An excited two-level emitter sits in an empty, resonant cavity that loses photons at rate $\kappa$. The coupling is $g$, and the emitter loses its excitation to everything except the cavity at rate $\gamma$. What fraction $S$ of the excitations bypasses the cavity? That loss runs at $\gamma|c_e|^2$, where $|c_e|^2$ is the excited population, so

$$S=\gamma\int_0^\infty |c_e|^2\,dt .$$

The figure shows the solution of this damped model and three approximations to it, all divided by the population that adiabatic elimination of the cavity predicts.

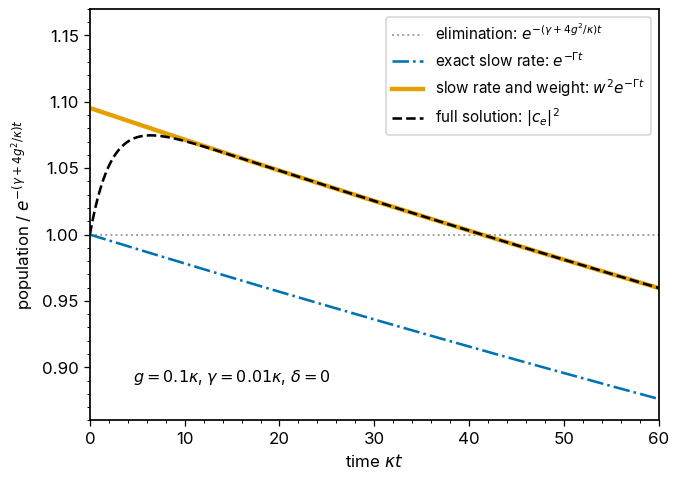

**Dotted line: the reference.** Elimination gives a single exponential with rate $\gamma+4g^2/\kappa=0.05\kappa$. Its area is $20/\kappa$, so $S=0.01\times20=0.200$.

**Blue line: the rate.** The full solution contains a slow and a fast exponential amplitude. The blue curve keeps only the population decay rate $\Gamma$ of the slow one. At $\kappa t=60$ I read $0.876\pm0.002$, hence

$$\frac{\Gamma}{\kappa}=0.05-\frac{\ln 0.876}{60}=0.05221\pm0.00004 .$$

Dividing out the main decay is what makes the reading so sharp: an error of 0.002 on the axis hardly touches $\Gamma$. With this rate alone, $S=0.01/0.05221=0.192$. Faster decay leaves less time for the side channels.

**Orange line: the weight.** The decay rate is the same, but the whole curve is higher by a constant factor. The intercept gives that factor, $w^2=1.095\pm0.002$, where $w$ is the amplitude of the slow exponential. It exceeds one because the cavity-induced decay needs a time of order $1/\kappa$ to set in, and the later population remembers that delay. The area grows in proportion:

$$S=\frac{0.01\times1.095}{0.05221}=0.210 .$$

The correction has changed sign relative to the dotted reference.

**Black line: the transient.** The true population starts at one, so the orange area includes a sliver that must be removed: the gap between orange and black at the left edge. It opens at 0.095 and shrinks by a factor $e$ in roughly $2/\kappa$. The reference population stays close to one over that time, so the sliver has an area of about $0.095\times2/\kappa=0.19/\kappa$, which I trust to $\pm0.05/\kappa$. It lowers $S$ by $0.0019\pm0.0005$. Adding the reading errors linearly gives

$$S=0.208\pm0.001,$$

so a fraction $0.792\pm0.001$ leaves through the cavity, compared with 0.800 from elimination. The emitter's late decay is faster than elimination predicts, yet the cavity collects slightly less.

The black curve shows how both can be true. Find the time at which it crosses the dotted line, and put that time into $e^{-0.05\kappa t}$. Only about one eighth of the reference population is left by then. The excess to the left of the crossing is therefore weighted by a well-populated emitter, while the deficit to the right is weighted by a nearly empty one. Equal heights above and below the dotted line do not count equally in $S$.

The size of the shift has a simple origin. To leading order in $g^2/\kappa^2$ and $\gamma/\kappa$, the slow rate exceeds the eliminated one by the fraction $4g^2/\kappa^2$, which shrinks the area by 4%. The weight $w^2$ exceeds one by twice as much, which enlarges it by 8%. The transient enters only at the next order, so a gain of about 4% remains. Integrating the equations for the two populations and their coherence until both emitter and cavity are empty confirms this exactly:

$$S=\frac{\gamma}{\gamma+4g^2/\kappa}\left[1+\frac{4g^2}{\kappa(\kappa+\gamma)}\right]=0.200\times1.040=0.208 .$$

The first factor is the elimination result, and the bracket is what the delay leaves after the faster decay has taken its share. Elimination thus underestimates both the slow rate and the fraction that bypasses the cavity, each by about 4%. Correcting the rate alone would have moved $S$ the wrong way.